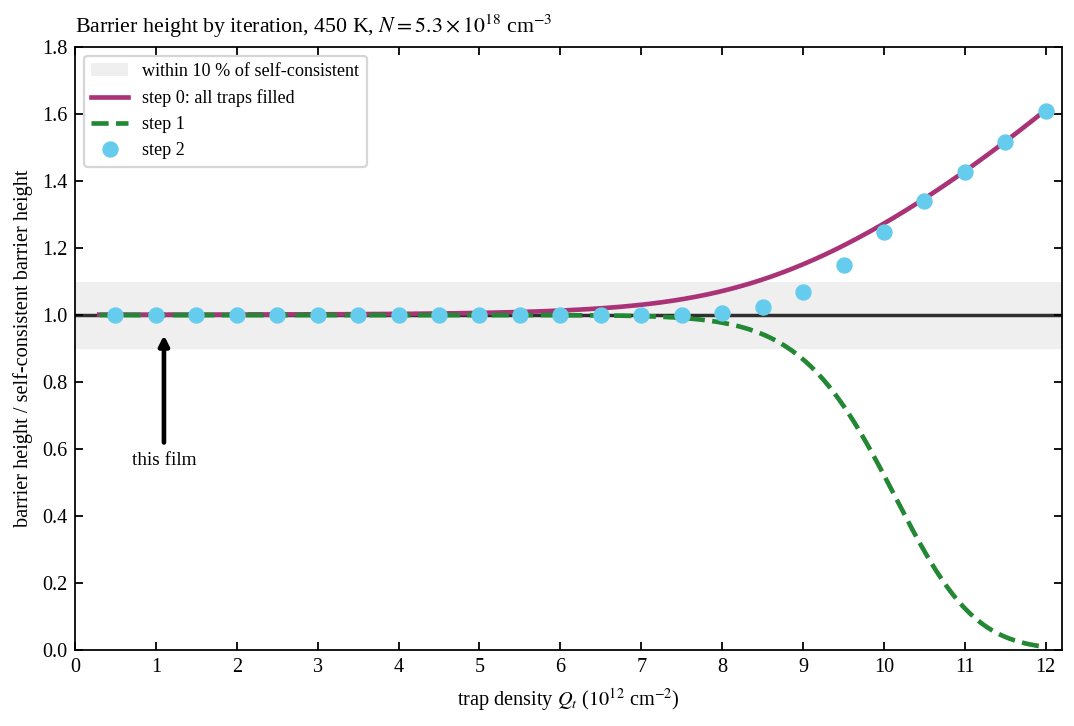

**Starting point.** In this model of a polycrystalline film, traps at the grain boundaries capture carriers and so build a barrier. If every trap is filled, the barrier height follows at once:

$$V_\text{full}=\frac{eQ_t^2}{8\varepsilon\varepsilon_0N},$$

with $Q_t$ the trap density per boundary area, $N$ the doping density and $\varepsilon=16$ the relative permittivity. The magenta curve divides this value by the self-consistent one, in which the barrier and the trap filling agree. It leaves the grey band at $Q_t\approx8.4\times10^{12}\ \mathrm{cm^{-2}}$. Up to there, at 450 K and the doping in the figure, the formula gives the barrier to within 10 %. The modelled film, with parameters close to those of polycrystalline germanium, sits far inside this range.

The next calculation should find out how the range changes when the doping is lowered.

**What sets the edge.** A higher barrier lifts the trap level relative to the Fermi level, and the traps begin to empty. Since the barrier grows as the square of the trapped charge, a 10 % error needs only a small loss: the filled fraction is then $1/\sqrt{1.1}=0.953$. For a single trap level this happens when the self-consistent barrier reaches

$$eV_B=E_t+E_F-2.33\,k_BT.$$

Here $E_t=0.29$ eV is the trap depth below the band edge at the boundary, and $E_F$ is the Fermi level counted from the band edge at the grain centre, $-0.028$ eV in this case. The result is 0.172 eV, so $V_\text{full}$ is 0.189 V at the edge. Solving for $Q_t$ returns the magenta crossing.

Lower doping moves this edge left for two reasons: the same trapped charge makes a higher barrier, and $E_F$ drops. But a second limit also moves. A grain of width $L=23$ nm can supply only $NL$ carriers per area. Once it is fully depleted, the barrier stops growing, while the formula continues to rise as $Q_t^2$. The error then reaches 10 % at $Q_t=\sqrt{1.1}\,NL$.

**Predictions to test.** All values are for 450 K; the trap densities are in $10^{12}\ \mathrm{cm^{-2}}$. The lower of the two limits should decide.

| $N$ ($10^{18}\ \mathrm{cm^{-3}}$) | Limit from emptying traps | Limit from depleted grains |
|---|---:|---:|
| 5.3 | 8.4 | 12.8 |
| 3.0 | 5.9 | 7.2 |
| 1.7 | 4.1 | 4.1 |
| 1.0 | 2.9 | 2.4 |

The limits should change places near $N=1.7\times10^{18}\ \mathrm{cm^{-3}}$. Above this doping, trap depth matters for the range; below it, grain size does.

**How to solve it.** Follow one vertical line through the figure at $Q_t=11$. Step 0 overestimates the barrier. Step 1 takes the trap filling that belongs to this excessive barrier, finds most traps empty, and lands far too low. Step 2 takes the filling that belongs to the tiny barrier, and its blue point shows where that leads. Another round would repeat the swing, so extra steps are no cure here.

Repeated substitution settles only if a small error shrinks from one step to the next. With $f$ the filled fraction, the error is multiplied by

$$-\frac{2eV_B(1-f)}{k_BT}.$$

The minus sign is the alternation between too high and too low. The magnitude passes 1 near $Q_t=9.6\times10^{12}\ \mathrm{cm^{-2}}$, not far beyond the range of the simple formula itself.

The new runs should therefore use a bracketed root search. For partly depleted grains, the barrier lies between zero and $V_\text{full}$, and there is exactly one solution, because the filling falls as the barrier rises. If the solution would need a depletion width greater than $L/2$ on each side, set the trapped charge to $NL$ and find $E_F$ from the trap occupancy instead.

**What to record.** For each doping, sweep $Q_t$ through both predicted limits and store the barrier, the filled fraction and the depletion width. Also store the carrier density $n_0$ at the grain centre and the boundary conductivity, which varies as $n_0\exp(-eV_B/k_BT)$. In a partly depleted grain $n_0=N$, so only the barrier changes the conductivity along a sweep. In a fully depleted grain the roles swap: the barrier stays fixed, but $E_F$ and $n_0$ fall as $Q_t$ rises, and the conductivity keeps dropping.

Even with $n_0$ fixed, the conductivity is a stricter test than the barrier height. At the present doping, take $Q_t=7\times10^{12}\ \mathrm{cm^{-2}}$, where the grain is partly depleted and $V_\text{full}=0.131$ V. Divide by the height of the magenta curve there. The two barriers differ by about 4 meV, or a tenth of $k_BT$, which already changes the boundary conductivity by about 10 %. At the edge of the grey band the difference is 17 meV, and the conductivity is wrong by a factor of about 1.5. The working range at the present doping is thus:

- **Barrier height within 10 %:** $Q_t$ up to about $8.4\times10^{12}\ \mathrm{cm^{-2}}$.
- **Boundary conductivity within about 10 %:** $Q_t$ up to about $7\times10^{12}\ \mathrm{cm^{-2}}$.

**Which run first.** Start with $N=1.0\times10^{18}\ \mathrm{cm^{-3}}$, where the two limits are clearly separated and their order is reversed. A 10 % barrier error at 2.4 rather than 2.9 would confirm that the grain has run out of carriers before the traps have emptied enough to matter. Then run the 1.7 case to locate the changeover.

Time and hardware: the run behind this took 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
